# Nitrogen content of a titanium film evaporated in activated N₂

## Problem

I evaporate Ti onto a substrate that stands in activated N₂, and I want the composition of the growing film TiN$_x$, where $x$ is the number of N atoms per Ti atom. I treat a model system defined by five premises, and every number I obtain belongs to this model.

1. The growth surface exposes $n_s$ metal atoms per unit area. Each carries $z$ sites, and a site holds at most one N atom, so the saturated film is TiN$_z$. I call the occupied fraction of the exposed sites $\theta$.
2. Metal atoms arrive at flux $R$ and all of them stick. Each lands on an exposed metal atom chosen at random, buries that atom together with its sites and their contents, and brings $z$ empty sites of its own.
3. The gas is an ideal Maxwellian gas of N₂ molecules at pressure $p$ and temperature $T$. A molecule strikes a site chosen at random. It is reflected from an occupied site and sticks with probability $\alpha$ on an empty one. The two atoms of a stuck molecule end up on two empty sites, every empty site being equally likely to be filled. The activation of the gas enters through the value of $\alpha$.
4. Nitrogen does not desorb, and buried sites neither gain nor lose nitrogen.
5. The number density $n_M$ of metal atoms in the film is independent of $x$. The flux $R$ is the flux at the substrate, and I set it independently of $p$.

The data are these.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Growth rate | $v$ | 0.5 nm/s | given |
| N₂ pressure | $p_0$ | 0.05 Pa | given |
| Gas temperature | $T$ | 300 K | given |
| Mass of N₂ | $m$ | 28 amu | given |
| Film thickness | $d$ | 50 nm | given |
| Target composition | $x_*$ | 0.98 | given |
| Highest allowed pressure | $p_{\max}$ | 0.1 Pa | given |
| Saturated composition | $z$ | 1 | assumed |
| Sticking probability on an empty site | $\alpha$ | 0.1 | assumed |
| Metal atoms per unit volume | $n_M$ | 5 × 10²² cm⁻³ | assumed |
| Exposed metal atoms per unit area | $n_s$ | 10¹⁵ cm⁻² | assumed |

I set myself five tasks.

- **(a)** Find the metal flux $R$ and the molecular flux $F$ at the pressure $p_0$.
- **(b)** Derive the steady composition $x$ as a function of the two fluxes and evaluate it.
- **(c)** Find how $x$ approaches $z$ as $F$ grows, and find the pressure that gives $x_*$. If it exceeds $p_{\max}$, find the growth rate or the sticking probability that gives $x_*$ at $p_{\max}$.
- **(d)** For growth that starts on a bare metal surface, find the relaxation time and the effect of the start on the mean composition of the film.
- **(e)** Find how the approach to saturation changes if all metal atoms stay exposed for the same time, or if a molecule needs a pair of empty sites in order to stick.

## Solution

### (a) The two fluxes

A film that thickens at the rate $v$ gains $n_M v$ metal atoms per unit area and time. Since every metal atom sticks, this is the arrival flux:

$R=n_M v$ = (5.00 × 10²⁸ m⁻³)(5.00 × 10⁻¹⁰ m/s) = 2.50 × 10¹⁹ m⁻² s⁻¹.

The gas has the number density $p/k_BT$, where $k_B$ is the Boltzmann constant. I write $u$ for the velocity component toward the substrate and average it over the Maxwell distribution, counting the molecules with $u>0$:

$$
F=\frac{p}{k_BT}\int_0^\infty u\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT}\,du=\frac{p}{\sqrt{2\pi m k_BT}} . \tag{1}
$$

With $m$ = 4.65 × 10⁻²⁶ kg and $k_BT$ = 4.14 × 10⁻²¹ J, the denominator is 3.48 × 10⁻²³ kg m/s. One pascal is one kg m⁻¹ s⁻², so the quotient is a number per square metre and second:

$F$ = (0.05 Pa)/(3.48 × 10⁻²³ kg m/s) = 1.44 × 10²¹ m⁻² s⁻¹.

In my convention $F$ counts molecules, so N atoms arrive at the flux $2F$. At $p_0$ the surface receives 115 N atoms for each Ti atom.

### (b) The steady composition

I balance the nitrogen in the exposed layer, which holds $zn_s\theta$ atoms per unit area.

A molecule finds an empty site with probability $1-\theta$, then sticks with probability $\alpha$ and delivers two atoms. The gain is therefore $2\alpha F(1-\theta)$.

An arriving metal atom buries $z$ sites. Because it chooses its landing place at random, these sites hold $z\theta$ nitrogen atoms on average, while the sites that replace them are empty. The loss from the exposed layer is therefore $zR\theta$, and premise 4 excludes any other loss. The balance is

$$
zn_s\frac{d\theta}{dt}=2\alpha F(1-\theta)-zR\,\theta . \tag{2}
$$

The buried film gains $zR\theta$ nitrogen atoms and $R$ metal atoms per unit area and time, so the material buried at a given moment has the composition

$$
x=z\theta .
$$

In the steady state I set the left side of (2) to zero and substitute $\theta=x/z$:

$$
2\alpha F\left(1-\frac{x}{z}\right)=xR . \tag{3}
$$

Collecting the terms in $x$ gives $x\,(R+2\alpha F/z)=2\alpha F$, and hence

$$
\boxed{\,x=\frac{2\alpha F z}{2\alpha F+zR}=z\,\frac{s}{1+s}\,},\qquad s\equiv\frac{2\alpha F}{zR}. \tag{4}
$$

The pure number $s$ is the rate at which an empty surface would take up N atoms, divided by the rate at which the metal creates sites. The density $n_s$ has dropped out. At fixed $z$, $T$ and $n_M$, the composition depends on pressure, sticking probability and growth rate through the combination $\alpha p/v$. Equation (4) holds under premises 1 to 5 with constant fluxes.

With the fluxes from (a),

$s$ = (2.87 × 10²⁰ m⁻² s⁻¹)/(2.50 × 10¹⁹ m⁻² s⁻¹) = 11.5,

and the film has **$x$ = 0.920**.

The film takes up nitrogen at the flux $xR$ = 2.30 × 10¹⁹ m⁻² s⁻¹. The fraction of the incident molecules that it captures is

$$
\frac{xR}{2F}=\alpha(1-\theta)=\frac{\alpha}{1+s},
$$

which is 0.800 %, against 10 % for an empty surface.

### (c) The approach to saturation

I define the deficit $\delta=1-x/z$, the fraction of buried sites that are empty. From (4),

$$
\delta=\frac{1}{1+s},\qquad z-x=\frac{z^2R}{2\alpha F+zR}. \tag{5}
$$

For $s\ll1$, equation (4) reduces to $x\simeq2\alpha F/R$, so the nitrogen content is proportional to the pressure. For $s\gg1$, equation (5) gives

$$
z-x\simeq\frac{z}{s}=\frac{z^2R}{2\alpha F}. \tag{6}
$$

The composition thus approaches $z$ as $1/F$, and it stays below $z$ at every finite flux. The ratio of the asymptote (6) to the full expression (5) is $(1+s)/s$, so the asymptote overestimates the deficit by the fraction $1/s$, which is 8.70 % at $p_0$.

At the given growth rate, $s$ is proportional to $p$, and I obtain the following values.

| $p$ (Pa) | $s$ | $x$ | $\delta$ | Asymptote $1/s$ |
|---|---|---|---|---|
| 0.00500 | 1.15 | 0.535 | 0.465 | 0.870 |
| 0.0500 | 11.5 | 0.920 | 0.0800 | 0.0870 |
| 0.100 | 23.0 | 0.958 | 0.0417 | 0.0435 |
| 0.200 | 46.0 | 0.979 | 0.0213 | 0.0217 |
| 0.400 | 92.0 | 0.989 | 0.0108 | 0.0109 |

Doubling the pressure multiplies the deficit by $(1+s)/(1+2s)$. This factor exceeds 1/2 and tends to 1/2 as $s$ grows; starting from $p_0$ it is 0.521.

To find the pressure for the target, I solve (4) for $s$ and convert the flux to a pressure with (1):

$$
s_*=\frac{x_*}{z-x_*},\qquad F_*=\frac{zR\,s_*}{2\alpha},\qquad p_*=F_*\sqrt{2\pi mk_BT}. \tag{7}
$$

The target requires $s_*$ = 49 and $F_*$ = 6.12 × 10²¹ m⁻² s⁻¹, so

$p_*$ = (6.12 × 10²¹ m⁻² s⁻¹)(3.48 × 10⁻²³ kg m/s) = **0.213 Pa**.

Raising $x$ from 0.920 to 0.98 takes 4.26 times the pressure, and $p_*$ exceeds the allowed 0.1 Pa.

I therefore work at $p_{\max}$ and restore the required value of $\alpha p/v$ by another route. If I keep $\alpha$, the growth rate has to fall to

$v_*=v\,p_{\max}/p_*$ = (0.5 nm/s)(0.1 Pa)/(0.213 Pa) = **0.235 nm/s**.

The time to grow the film then rises from $t_d=d/v$ = 100 s to 213 s. If I keep the growth rate instead, the activation has to raise the sticking probability to $\alpha_*=\alpha\,p_*/p_{\max}$ = **0.213**, which is below 1 and so is admissible as a probability.

### (d) The start of growth

I return to the pressure $p_0$ and the original $v$ and $\alpha$, and I switch on both fluxes at $t=0$ over a surface with $\theta=0$. I define $t_0=n_s/R$, the time in which one layer of metal atoms arrives. Dividing (2) by $zR$ gives

$$
t_0\frac{d\theta}{dt}=s-(1+s)\,\theta .
$$

This linear equation has the solution

$$
\theta(t)=\frac{s}{1+s}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{t_0}{1+s}=\frac{zn_s}{2\alpha F+zR}. \tag{8}
$$

The two times are

$t_0$ = (1.00 × 10¹⁹ m⁻²)/(2.50 × 10¹⁹ m⁻² s⁻¹) = 0.400 s and **$\tau$ = 0.0320 s**.

Since $s>0$, the relaxation time is shorter than the time needed to deposit one layer.

Metal is buried at a constant rate, so the mean composition $\bar x$ of the film is the time average of $z\theta(t)$. With $x$ still denoting the steady value (4),

$$
\bar x=\frac{1}{t_d}\int_0^{t_d}z\,\theta(t)\,dt=x\left[1-\frac{\tau}{t_d}\left(1-e^{-t_d/\tau}\right)\right]. \tag{9}
$$

The start lowers the mean composition by a fraction of at most $\tau/t_d$ = 3.20 × 10⁻⁴. The resulting change in $x$ is less than a hundredth of the steady shortfall $z-x$ = 0.0800, so I use (4) for the film as a whole.

### (e) Which premises produce the inverse-flux law

I derive the deficit a second time by following one site from its creation to its burial. In the steady state, $2\alpha F(1-\theta)$ atoms per unit area and time are shared equally among $zn_s(1-\theta)$ empty sites. An empty site therefore fills at the rate

$$
\kappa=\frac{2\alpha F}{zn_s}=\frac{s}{t_0},
$$

which is 28.7 s⁻¹ at $p_0$. After an exposure time $t$ the site is still empty with probability $e^{-\kappa t}$. If $w(t)$ is the probability density of the exposure times, the deficit is

$$
\delta=\int_0^\infty w(t)\,e^{-\kappa t}\,dt . \tag{10}
$$

By premise 2, an exposed atom is buried at the rate $R/n_s=1/t_0$ whatever its age, so $w(t)=e^{-t/t_0}/t_0$. The integral gives $\delta=1/(1+\kappa t_0)=1/(1+s)$, in agreement with (5).

To find the origin of the $1/F$ law, I substitute $\xi=\kappa t$ in (10). For any bounded $w$ that is continuous at $t=0$ and independent of $F$, the dominated convergence theorem gives

$$
\kappa\,\delta=\int_0^\infty w(\xi/\kappa)\,e^{-\xi}\,d\xi\;\longrightarrow\;w(0)\qquad(\kappa\to\infty).
$$

Since $\kappa$ is proportional to $F$, the deficit falls as $1/F$ when $w(0)>0$, that is, when some atoms are buried immediately after they arrive.

For random burial the integrand of (10) is proportional to $e^{-t/\tau}$. The atoms buried within $3\tau$ of their arrival thus carry the fraction $1-e^{-3}$ of all empty sites, or 95.0 %. They make up the fraction $1-e^{-3/(1+s)}$ of the metal, or 21.3 % at $p_0$.

**Equal exposure times.** I replace random burial by the rule that every metal atom stays exposed for the same time $t_0$, which leaves the mean exposure unchanged. The deficit is then the probability of staying empty for that time. With $\delta_*=1-x_*/z$ for the target,

$$
\delta=e^{-s},\qquad s_*=\ln\frac{1}{\delta_*}. \tag{11}
$$

**A pair of empty sites.** I restore random burial and instead require two neighbouring empty sites for sticking. I assume that the occupations of neighbouring sites are uncorrelated, so the sticking probability is $\alpha(1-\theta)^2$. The steady balance becomes $2\alpha F(1-\theta)^2=zR\theta$, or $s\delta^2=1-\delta$. Its positive root and the value of $s$ for the target are

$$
\delta=\frac{2}{1+\sqrt{1+4s}},\qquad s_*=\frac{1-\delta_*}{\delta_*^2}. \tag{12}
$$

For large $s$ this deficit tends to $s^{-1/2}$.

In all three cases $s$ has the same definition, so the target pressure is $p_*=p_0\,s_*/s$, with $s$ = 11.5 taken at $p_0$.

| Burial and sticking rule | Deficit at large $s$ | $\delta$ at $p_0$ | $s_*$ | $p_*$ (Pa) |
|---|---|---|---|---|
| Random burial, one empty site | $1/s$ | 0.0800 | 49 | 0.213 |
| Equal exposure, one empty site | $e^{-s}$ | 1.01 × 10⁻⁵ | 3.91 | 0.0170 |
| Random burial, two empty sites | $s^{-1/2}$ | 0.255 | 2450 | 10.7 |

With equal exposure times the target is reached below $p_{\max}$ at the original growth rate, while the pair rule needs a higher pressure than the original model does. The $1/F$ approach in (6) follows from random burial together with a sticking probability linear in $1-\theta$, and each of the two replacements changes it.

The pressure $p$ runs along a logarithmic axis in the figure, where I plot the steady composition $x$ for the three rules at fixed $v$ = 0.5 nm/s, $\alpha$ = 0.1, $T$ = 300 K and $z$ = 1. The curves coincide at low pressure, where nearly all sites are empty, and separate as the surface fills. They reach the target $x_*$ = 0.98 at 0.0170 Pa for equal exposure times, at 0.213 Pa for the original model and at 10.7 Pa for the pair rule, so only the first does so below $p_{\max}$ = 0.1 Pa.

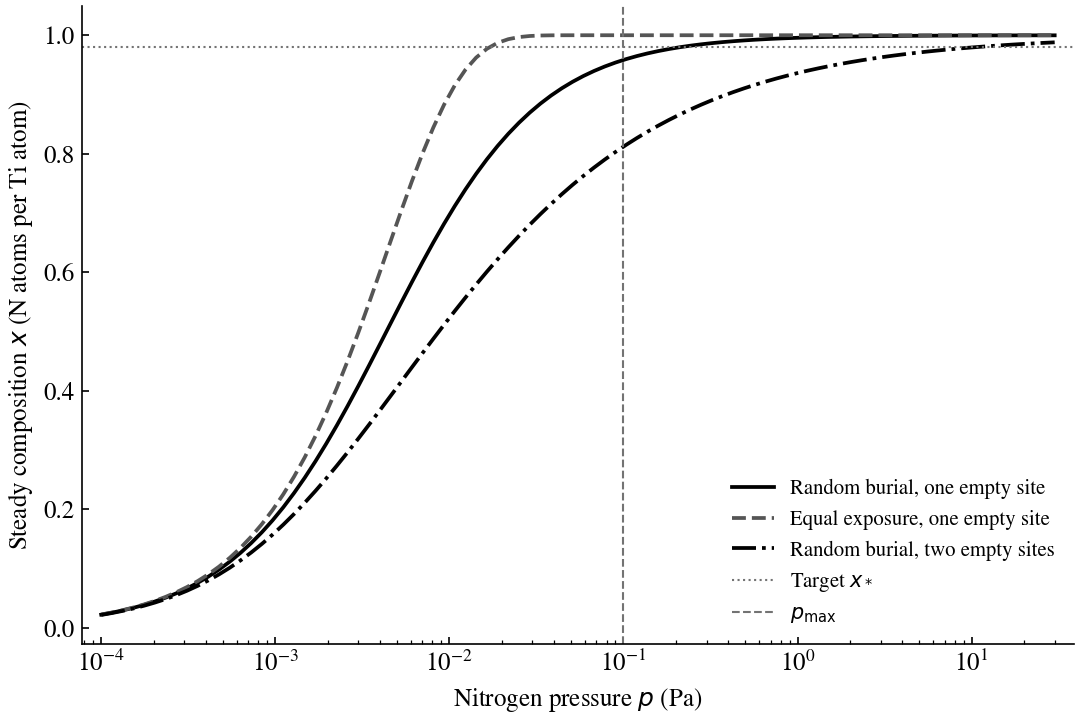

